\section*{Non-uniform scaling and the two-dimensional limit of exchange}

\subsection*{Conventions and the system}

I consider spin-unpolarised electrons of isotropic mass $m^*$ in a medium of uniform relative permittivity $\kappa$, and I set $\hbar=m^*=e^2/(4\pi\epsilon_0\kappa)=1$. The unit of length is then $a^*=\kappa(m_e/m^*)a_0$ and the unit of energy is $E^*=(m^*/m_e)E_h/\kappa^2$, with $a_0$ the Bohr radius and $E_h$ the hartree. I write $\mathbf r=(x,\boldsymbol\rho)$ with $\boldsymbol\rho=(y,z)$. The exchange energy is the Fock integral of the doubly occupied Kohn--Sham orbitals $\psi_i$,
\begin{equation}
E_x=-\frac14\iint\frac{|\gamma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad
\gamma(\mathbf r,\mathbf r')=2\sum_i\psi_i(\mathbf r)\psi_i^*(\mathbf r').
\label{fock}
\end{equation}
I squeeze the density along one axis,
\begin{equation}
n_g(x,y,z)=g\,n(gx,y,z),\qquad g\ge1,
\label{scale}
\end{equation}
which conserves the areal density $\sigma(\boldsymbol\rho)=\int n\,dx$ and hence the electron number. I compare $E_x$ with a generalised gradient approximation (GGA),
\begin{equation}
E_x^{\rm GGA}=-A\int n^{4/3}F_x(s)\,d^3r,\qquad
A=\frac34\Big(\frac3\pi\Big)^{1/3},\qquad
s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}}.
\label{gga}
\end{equation}
The enhancement factor $F_x$ is taken positive and continuous for $s\ge0$. The local density approximation (LDA) is the case $F_x=1$.

For the gas in a well of width $L$, I prescribe the total Kohn--Sham potential as $V(x/L)/L^2$. With $u=x/L$, let $\varphi(u)$ be the real, normalised ground state of $-\frac12 d^2/du^2+V(u)$, let $\Delta>0$ be the gap to the next level, and put $w=\varphi^2$. On an area $\Omega\to\infty$ the orbitals of the lowest subband and their density are
\begin{equation}
\psi_{\mathbf p}=\frac{\varphi(x/L)}{\sqrt{L\Omega}}\,e^{i\mathbf p\cdot\boldsymbol\rho},\quad p<k_F,\qquad
n(x)=\frac{n_2}{L}\,w(x/L).
\label{slab}
\end{equation}
Counting two spins per wave vector gives the areal density $n_2=k_F^2/(2\pi)$. I define the two-dimensional density parameter by $\pi r_s^2n_2=1$, so that $k_F=\sqrt2/r_s$. The second subband is empty when $k_F^2/2<\Delta/L^2$, that is, when
\begin{equation}
\lambda\equiv k_FL<\sqrt{2\Delta}.
\label{single}
\end{equation}
For this slab the scaling \eqref{scale} is the replacement $L=L_0/g$ at fixed $n_2$. Since $\lambda\propto1/g$, the condition \eqref{single} holds for every $g\ge1$ once it holds at $g=1$. The orbitals \eqref{slab} are therefore the Kohn--Sham orbitals all along the squeeze. I denote exchange energies per electron by $\varepsilon$.

\subsection*{Route 1: real-space integrals and a change of variables}

\paragraph{A bound for a finite system.}
I begin with $N$ electrons whose areal density is at most $\sigma_{\max}$. The Cauchy--Schwarz inequality, applied to the orbital sum in \eqref{fock}, gives $|\gamma(\mathbf r,\mathbf r')|^2\le n(\mathbf r)n(\mathbf r')$ for any set of orbitals. I apply it to the orbitals of $n_g$ and substitute $X=gx$, $X'=gx'$:
\begin{equation}
|E_x[n_g]|\le\frac14\iint\frac{n(X,\boldsymbol\rho)\,n(X',\boldsymbol\rho')\,dX\,d^2\rho\,dX'\,d^2\rho'}{\sqrt{(X-X')^2/g^2+|\boldsymbol\rho-\boldsymbol\rho'|^2}}
\le\frac14\iint\frac{\sigma(\boldsymbol\rho)\sigma(\boldsymbol\rho')}{|\boldsymbol\rho-\boldsymbol\rho'|}\,d^2\rho\,d^2\rho'.
\end{equation}
The second step drops the non-negative term $(X-X')^2/g^2$ and with it all dependence on $g$. I split the $\boldsymbol\rho'$ integral at a distance $\rho_0$ from $\boldsymbol\rho$. The inner disc contributes at most $2\pi\sigma_{\max}\rho_0$ and the rest at most $N/\rho_0$. The sum is smallest at $\rho_0^2=N/(2\pi\sigma_{\max})$, where it equals $2\sqrt{2\pi N\sigma_{\max}}$. The remaining integral supplies a factor $N$, so
\begin{equation}
-\frac N2\sqrt{2\pi N\sigma_{\max}}\le E_x[n_g]\le0\qquad\text{for all }g.
\label{bound}
\end{equation}
Exchange stays finite because $1/\rho$ is integrable at the origin of a plane.

\paragraph{The limit for the slab.}
For the orbitals \eqref{slab} the density matrix factorises. Let $\rho$ now be the in-plane distance between the two points, and let $J_m$ be the Bessel functions. The angular integral over the Fermi disc gives $J_0$, and $(tJ_1)'=tJ_0$ does the radial one:
\begin{equation}
\gamma=\frac{\varphi(u)\varphi(u')}{L}\,\frac1\pi\int_0^{k_F}pJ_0(p\rho)\,dp
=\frac{\varphi(u)\varphi(u')}{L}\,\frac{k_FJ_1(k_F\rho)}{\pi\rho}.
\end{equation}
I insert this in \eqref{fock}, divide by the electron number $n_2\Omega$ and put $t=k_F\rho$. The prefactors combine to $(4n_2)^{-1}\,2\pi\,k_F^3/\pi^2=k_F$, which leaves
\begin{equation}
\varepsilon_x=-k_F\iint du\,du'\,w(u)w(u')\int_0^\infty\frac{J_1(t)^2\,dt}{t\sqrt{t^2+\lambda^2(u-u')^2}}.
\label{real}
\end{equation}
The integrand is non-negative and increases as $\lambda$ falls. By the monotone convergence theorem I may set $\lambda=0$ under the integrals. The two profiles then integrate to one, and $\varepsilon_x$ decreases to $-k_F\int_0^\infty J_1^2\,t^{-2}dt$.

To evaluate this integral I use Neumann's product formula,
\begin{equation}
J_1(t)^2=\frac2\pi\int_0^{\pi/2}J_2(2t\cos\vartheta)\,d\vartheta .
\end{equation}
The recurrence $J_2(t)/t=[J_1(t)+J_3(t)]/4$ and Weber's integral $\int_0^\infty J_m\,t^{-1}dt=1/m$, valid for $m>0$, give $\int_0^\infty J_2\,t^{-2}dt=\frac14(1+\frac13)=\frac13$. This integral converges absolutely, so I may exchange the order of integration:
\begin{equation}
\int_0^\infty\frac{J_1(t)^2}{t^2}\,dt=\frac2\pi\int_0^{\pi/2}\frac{2\cos\vartheta}{3}\,d\vartheta=\frac4{3\pi}.
\end{equation}
The limit is therefore independent of the profile $w$:
\begin{equation}
\lim_{g\to\infty}\varepsilon_x=\varepsilon_{2D}=-\frac{4k_F}{3\pi}=-\frac{4\sqrt2}{3\pi r_s}\approx-\frac{0.600}{r_s}.
\label{limit}
\end{equation}

\paragraph{The semilocal functionals.}
I make the same substitution $X=gx$ in \eqref{gga}, for a continuously differentiable density with finite LDA energy. The factor $n_g^{4/3}$ brings $g^{4/3}$ and the volume element brings $1/g$, so
\begin{equation}
E_x^{\rm LDA}[n_g]=g^{1/3}E_x^{\rm LDA}[n]\to-\infty .
\label{lda}
\end{equation}
The $x$ derivative of the density gains $g^2$, while the in-plane derivatives gain $g$. Let $s_x$ and $s_\parallel$ be the reduced gradients of the unscaled density formed with $|\partial_xn|$ and with the in-plane gradient. At corresponding points the scaled density has
\begin{equation}
s_g=g^{2/3}\sqrt{s_x^2+s_\parallel^2/g^2},
\label{sg}
\end{equation}
which grows as $g^{2/3}$ wherever $\partial_xn\ne0$. I now write $F_x(s)=s^{-1/2}H(s)$. The factor $g^{-1/3}$ from $s_g^{-1/2}$ cancels the $g^{1/3}$ of \eqref{lda}:
\begin{equation}
E_x^{\rm GGA}[n_g]=-A\int n^{4/3}\big(s_x^2+s_\parallel^2/g^2\big)^{-1/4}H(s_g)\,d^3r .
\label{H}
\end{equation}
I suppose that $H(s)$ tends to a limit $c$, finite or infinite, as $s\to\infty$. A density that is integrable along $x$ has $\partial_xn\ne0$ on a set of positive measure. If $c=\infty$, the non-negative integrand diverges on that set, and Fatou's lemma gives $E_x^{\rm GGA}\to-\infty$. If $c$ is finite, $H$ is bounded, and a constant times $n^{4/3}s_x^{-1/2}$ dominates the integrand. Provided this function is integrable, dominated convergence gives
\begin{equation}
\lim_{g\to\infty}E_x^{\rm GGA}[n_g]=-\frac{3\sqrt6}{4}\,c\int\frac{n^2}{|\partial_xn|^{1/2}}\,d^3r,
\label{ggalim}
\end{equation}
where I used $A\sqrt2\,(3\pi^2)^{1/6}=3\sqrt6/4$.

Within this class a GGA stays finite only if $F_x$ falls at least as fast as $s^{-1/2}$. A faster decay has $c=0$ and sends the exchange energy to zero. A finite, non-zero limit such as \eqref{limit} requires $F_x\sim c\,s^{-1/2}$ with $0<c<\infty$.

\subsection*{Route 2: momentum sums and homogeneity equations}

\paragraph{Exchange as an overlap of Fermi discs.}
I start again from the orbitals \eqref{slab} and add up exchange integrals pair by pair. The Coulomb interaction has the Fourier transform $4\pi/(q_x^2+q^2)$, with $q$ the in-plane wave number. Closing the $q_x$ contour around the pole at $q_x=\pm iq$ gives the mixed representation
\begin{equation}
\int_{-\infty}^{\infty}\frac{dq_x}{2\pi}\,\frac{4\pi\,e^{iq_x(x-x')}}{q_x^2+q^2}=\frac{2\pi}{q}\,e^{-q|x-x'|}.
\end{equation}
The pair density $\psi_{\mathbf p}^*\psi_{\mathbf p'}$ carries a single in-plane wave vector, of length $q=|\mathbf p-\mathbf p'|$. Its exchange integral is thus $2\pi f(qL)/(\Omega q)$, with the form factor
\begin{equation}
f(\tau)=\iint w(u)w(u')\,e^{-\tau|u-u'|}\,du\,du'.
\label{form}
\end{equation}
The exchange energy is $-\frac12$ times the sum over ordered pairs of equal spin, and the two spin directions cancel the $\frac12$:
\begin{equation}
\varepsilon_x=-\frac1{n_2}\int_{p<k_F}\frac{d^2p}{(2\pi)^2}\int_{p'<k_F}\frac{d^2p'}{(2\pi)^2}\,\frac{2\pi}{q}\,f(qL).
\end{equation}
At fixed $\mathbf q=\mathbf p-\mathbf p'$ the remaining integral is the area common to two discs of radius $k_F$ whose centres are $q$ apart. That area consists of two circular segments and equals $2k_F^2a(\mu)$, where
\begin{equation}
a(\mu)=\arccos\mu-\mu\sqrt{1-\mu^2},\qquad \mu=\frac{q}{2k_F}\le1 .
\end{equation}
The measure $2\pi q\,dq$ cancels the Coulomb factor $1/q$. With $dq=2k_F\,d\mu$ and $n_2=k_F^2/(2\pi)$ I obtain
\begin{equation}
\varepsilon_x=-\frac{2k_F}{\pi}\int_0^1a(\mu)\,f(2\lambda\mu)\,d\mu .
\label{mom}
\end{equation}
The two moments that I need follow from integrating the arccosine by parts:
\begin{equation}
\int_0^1a\,d\mu=1-\frac13=\frac23,\qquad
\int_0^1\mu\,a\,d\mu=\frac\pi8-\frac\pi{16}=\frac\pi{16}.
\label{moments}
\end{equation}
By \eqref{form}, $0<f\le1$ and $f(\tau)\to1$ as $\tau\to0$. Hence $|\varepsilon_x|$ is at most $4k_F/(3\pi)$ for every $g$, and dominated convergence gives
\begin{equation}
\lim_{g\to\infty}\varepsilon_x=-\frac{2k_F}{\pi}\cdot\frac23=-\frac{4\sqrt2}{3\pi r_s}=\varepsilon_{2D}.
\end{equation}

This form also gives the rate of approach. Let $\ell=\iint w(u)w(u')|u-u'|\,du\,du'$ be the mean separation across the well in units of $L$, and take it to be finite. The inequality $e^{-t}\ge1-t$ implies $f(\tau)\ge1-\ell\tau$, and with \eqref{moments}
\begin{equation}
1-\frac{3\pi}{16}\,\ell\lambda\le\frac{\varepsilon_x}{\varepsilon_{2D}}\le1 .
\label{rate}
\end{equation}
The distance from the limit therefore falls at least as fast as $1/g$.

\paragraph{The semilocal functionals from two Euler equations.}
I write a semilocal exchange energy as $\int n\,\eta(n,G)\,d^3r$, with $G=|\nabla n|$ and a negative, differentiable local energy per electron $\eta$. I require that $\eta$ be proportional to the Coulomb coupling and contain no length of its own. It then has the dimension of an inverse length, so $\eta(\beta^3n,\beta^4G)=\beta\,\eta(n,G)$ for any $\beta>0$. Differentiation at $\beta=1$ gives the first Euler equation,
\begin{equation}
3n\,\partial_n\eta+4G\,\partial_G\eta=\eta .
\label{euler}
\end{equation}
Its general solution is $n^{1/3}$ times a function of $G/n^{4/3}$, which I write as $\eta=-An^{1/3}F_x(s)$ in agreement with \eqref{gga}.

I label each sheet of the slab by $u$. A sheet holds the fraction $w(u)\,du$ of the electrons for every $g$, so the energy per electron is $\int w\,\eta\,du$. On a given sheet $n=n_2w/L$ varies as $g$ and $G=n_2|w'|/L^2$ varies as $g^2$. The chain rule, followed by elimination of $n\,\partial_n\eta$ through \eqref{euler}, yields
\begin{equation}
g\frac{d\eta}{dg}=n\,\partial_n\eta+2G\,\partial_G\eta=\frac13\eta+\frac23G\,\partial_G\eta .
\label{flow}
\end{equation}
At fixed $n$ the operator $G\,\partial_G$ equals $s\,\partial_s$. On each sheet with $w'\ne0$ I therefore have
\begin{equation}
\frac{d\ln s}{d\ln g}=2-\frac43=\frac23,\qquad
\frac{d\ln|\eta|}{d\ln g}=\frac13+\frac23\,\frac{d\ln F_x}{d\ln s}.
\label{slope}
\end{equation}
For the LDA the last term vanishes, so every sheet, and with it the total, grows as $g^{1/3}$. For a GGA I suppose that $d\ln F_x/d\ln s$ tends to a limit $-\nu$ at large $s$. The growth exponent of $|\eta|$ then tends to $(1-2\nu)/3$. If $\nu<\frac12$, $|\eta|$ diverges on all these sheets, and by Fatou's lemma so does the total. A finite limit thus requires $\nu\ge\frac12$.

To find the functional that the squeeze leaves unchanged, I set \eqref{flow} to zero, which is the second Euler equation. Together with \eqref{euler} it gives $n\,\partial_n\eta=\eta$ and $G\,\partial_G\eta=-\eta/2$. These integrate to $\eta=-Cn/\sqrt G$ with a constant $C$. Comparison with $\eta=-An^{1/3}F_x$ shows that $F_x=c\,s^{-1/2}$ and $C=3\sqrt6\,c/4$. The width cancels in the sum over sheets:
\begin{equation}
\varepsilon_\infty^{\rm GGA}=-\frac{3\sqrt6}{4}\,c\,\sqrt{n_2}\,K,\qquad K=\int\frac{w^2}{|w'|^{1/2}}\,du .
\label{K}
\end{equation}
This is the value that \eqref{ggalim} gives per electron for the density \eqref{slab}.

\subsection*{The two routes applied to a model channel}

Equations \eqref{real} and \eqref{mom} both express $-\varepsilon_x/k_F$ as an average, with weight $w(u)w(u')$, of a function of $b=\lambda|u-u'|$. At $b=1$, quadrature gives 0.2561 for the Bessel integral in \eqref{real} and 0.2561 for its counterpart $(2/\pi)\int_0^1a\,e^{-2b\mu}d\mu$.

I now take hard walls at $u=0$ and $u=1$. Then $w=2\sin^2\pi u$ and $\Delta=3\pi^2/2$, and \eqref{single} reads $\lambda<\sqrt3\,\pi$. The separation $\xi=|u-u'|$ has the distribution
\begin{equation}
P(\xi)=2\int_0^{1-\xi}w(u)w(u+\xi)\,du=(1-\xi)(2+\cos2\pi\xi)+\frac{3\sin2\pi\xi}{2\pi}.
\end{equation}
Its mean is $\ell=\frac13-\frac{5}{4\pi^2}$, so the coefficient of $\lambda$ in \eqref{rate} is 0.122. Its Laplace transform is the form factor,
\begin{equation}
f(\tau)=\frac{3\tau}{\tau^2+4\pi^2}+\frac{8\pi^2\tau+32\pi^4(\tau-1+e^{-\tau})/\tau^2}{(\tau^2+4\pi^2)^2}.
\end{equation}
With $\theta=\pi u$ the density is $n=k_F^3\sin^2\theta/(\pi\lambda)$, and \eqref{gga} becomes
\begin{equation}
\frac{\varepsilon_x^{\rm GGA}}{\varepsilon_{2D}}=\frac{9}{8\pi}\Big(\frac{3\pi}{\lambda}\Big)^{1/3}\int_0^\pi\sin^{8/3}\theta\,F_x(s)\,d\theta,\qquad
s=\Big(\frac{\pi^2}{3\lambda^2}\Big)^{1/3}\frac{|\cos\theta|}{\sin^{5/3}\theta}.
\label{box}
\end{equation}
For $F_x=1$ the integral is the beta function $B(\frac{11}{6},\frac12)$, and the ratio is 1.059\,$\lambda^{-1/3}$. The LDA therefore violates the upper bound in \eqref{rate} for $\lambda$ below 1.19.

Dividing \eqref{K} by $\varepsilon_{2D}$ gives $9\sqrt{3\pi}\,cK/16$, so a GGA reaches the limit \eqref{limit} when
\begin{equation}
c=\frac{16}{9\sqrt{3\pi}\,K}.
\end{equation}
For hard walls $K=2\pi^{-3/2}B(\frac94,\frac14)$, which gives $c={}$0.522. For the parabolic well $V=u^2/2$ the profile is $w=e^{-u^2}/\sqrt\pi$ and $K=\Gamma(\frac14)/(6\pi^3)^{1/4}$, which gives $c={}$0.590. The two values differ, so no single enhancement factor reproduces $\varepsilon_{2D}$ for both wells.

For numbers I use a model semiconductor channel with one valley and hard walls. Its assumed parameters are $m^*/m_e={}$0.2, $\kappa={}$10, $n_2={}$0.01~nm$^{-2}$ and $L_0={}$16~nm. They give $a^*={}$2.65~nm, $E^*={}$54.4~meV, $r_s={}$2.13 and $-\varepsilon_{2D}={}$15.3~meV. The second subband is empty for $L$ below 21.7~nm, which includes $L_0$. As a trial GGA I choose $F_x=(1+s^2/c^4)^{-1/4}$ with the hard-wall value of $c$, so that $F_x(0)=1$ and $H(s)$ rises monotonically to $c$. The table lists the model's values from \eqref{mom} and \eqref{box}, with energies in meV and $s$ taken at $u=\frac14$.

\begin{center}
\begin{tabular}{rrrrrr}
$g$ & $L$ (nm) & $s$ & $-\varepsilon_x$ & $-\varepsilon_x^{\rm LDA}$ & $-\varepsilon_x^{\rm GGA}$\\
\hline
1 & 16.00 & 0.742 & 10.5 & 10.2 & 8.29\\
4 & 4.00 & 1.87 & 13.7 & 16.2 & 10.5\\
16 & 1.00 & 4.71 & 14.9 & 25.7 & 12.2\\
64 & 0.25 & 11.9 & 15.2 & 40.9 & 13.3\\
$\infty$ & 0 & $\infty$ & 15.3 & $\infty$ & 15.3
\end{tabular}
\end{center}

In this model the magnitude of the LDA energy passes $|\varepsilon_{2D}|$ at $L={}$4.74~nm. At $g=64$ the Fock energy has reached 99.2\% of the limit and the trial GGA 86.9\%, while the LDA energy is 2.67 times the limit.

The squeeze $L=L_0/g$ at fixed $n_2={}$0.01~nm$^{-2}$ runs from right to left in the figure, which shows the energies \eqref{mom} and \eqref{box} of the hard-wall channel divided by $\varepsilon_{2D}$. The Fock energy stays between the two bounds in \eqref{rate}, which close on it as the well narrows, whereas the LDA grows as $L^{-1/3}$ and crosses the upper bound at $L={}$4.74~nm. The trial GGA, with $c={}$0.522 chosen to give the correct limit for this well, approaches that limit much more slowly than the Fock energy does.

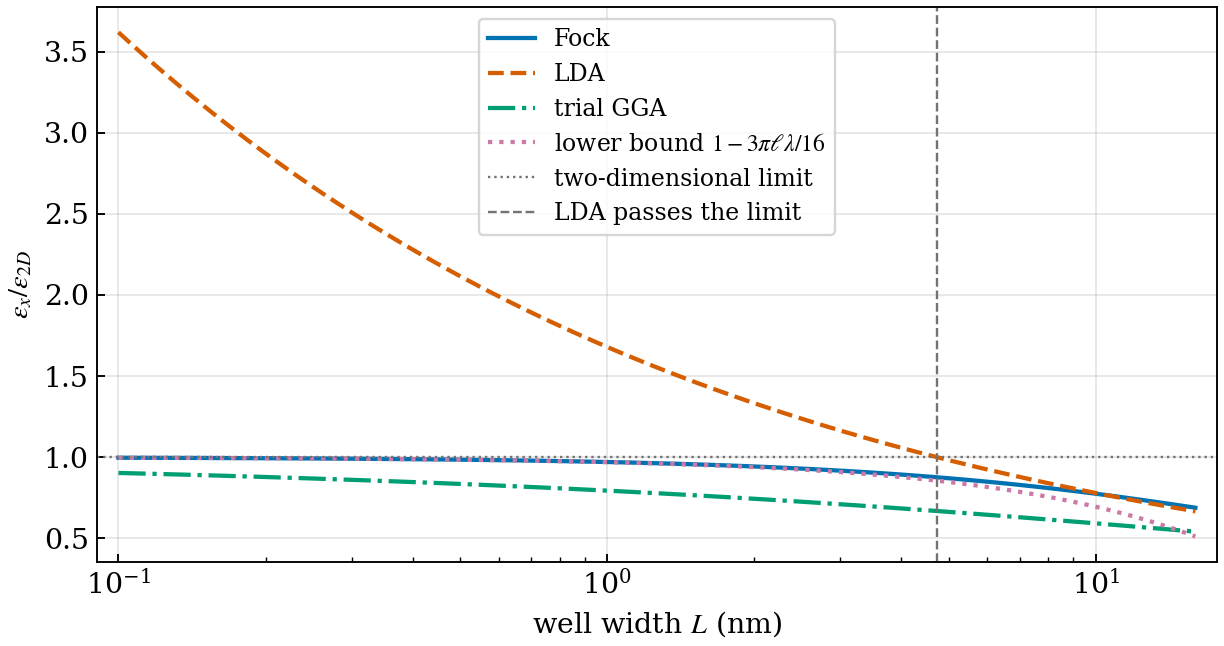

\subsection*{What each route assumes}

\paragraph{Premises common to both.}
Both routes use a spin-unpolarised Kohn--Sham determinant and a $1/r$ interaction with uniform $\kappa$. For the slab they use a prescribed potential of fixed shape, a single occupied subband and one Fermi disc, with $\Omega\to\infty$ taken at fixed $n_2$ before $g\to\infty$. Both take $F_x$ to be positive and a function of $s$ alone. Positivity is what allows Fatou's lemma to turn a divergence of the integrand into a divergence of the energy.

\paragraph{Route 1.}
The bound \eqref{bound} needs a finite $N$, a bounded areal density and a determinant for each $n_g$. It makes no assumption about how the orbitals change with $g$, and it gives no limiting value. Per electron it grows as $\sqrt N$, so the infinite slab needs the separate calculation \eqref{real}. That calculation uses the factorised density matrix and the normalisation of $w$, and it needs no moment of $w$.

The semilocal argument of this route allows in-plane gradients. It assumes a continuously differentiable density with finite LDA energy, and the existence of a limit of $\sqrt s\,F_x$. For the finite value \eqref{ggalim} it also needs $n^2|\partial_xn|^{-1/2}$ to be integrable, which excludes a density that is non-zero and flat in $x$ over a region of finite volume. Under these premises $c<\infty$ is both necessary and sufficient for a finite limit.

\paragraph{Route 2.}
This route assumes translational invariance in the plane throughout, since it labels the orbitals by $\mathbf p$ and the sheets by $u$. The limit follows from the overlap of two discs and from $0<f\le1$, with no Bessel integral. The rate \eqref{rate} needs a finite mean separation $\ell$ in addition.

The semilocal argument of this route assumes that $\eta$ is differentiable and contains no length of its own, and that the logarithmic slope of $F_x$ has a limit. The value \eqref{K} needs a finite $K$. The condition $\nu\ge\frac12$ is necessary but not sufficient: a factor that behaves as $s^{-1/2}\ln s$ at large $s$ has $\nu=\frac12$, yet it has $c=\infty$ and its energy diverges by \eqref{H}.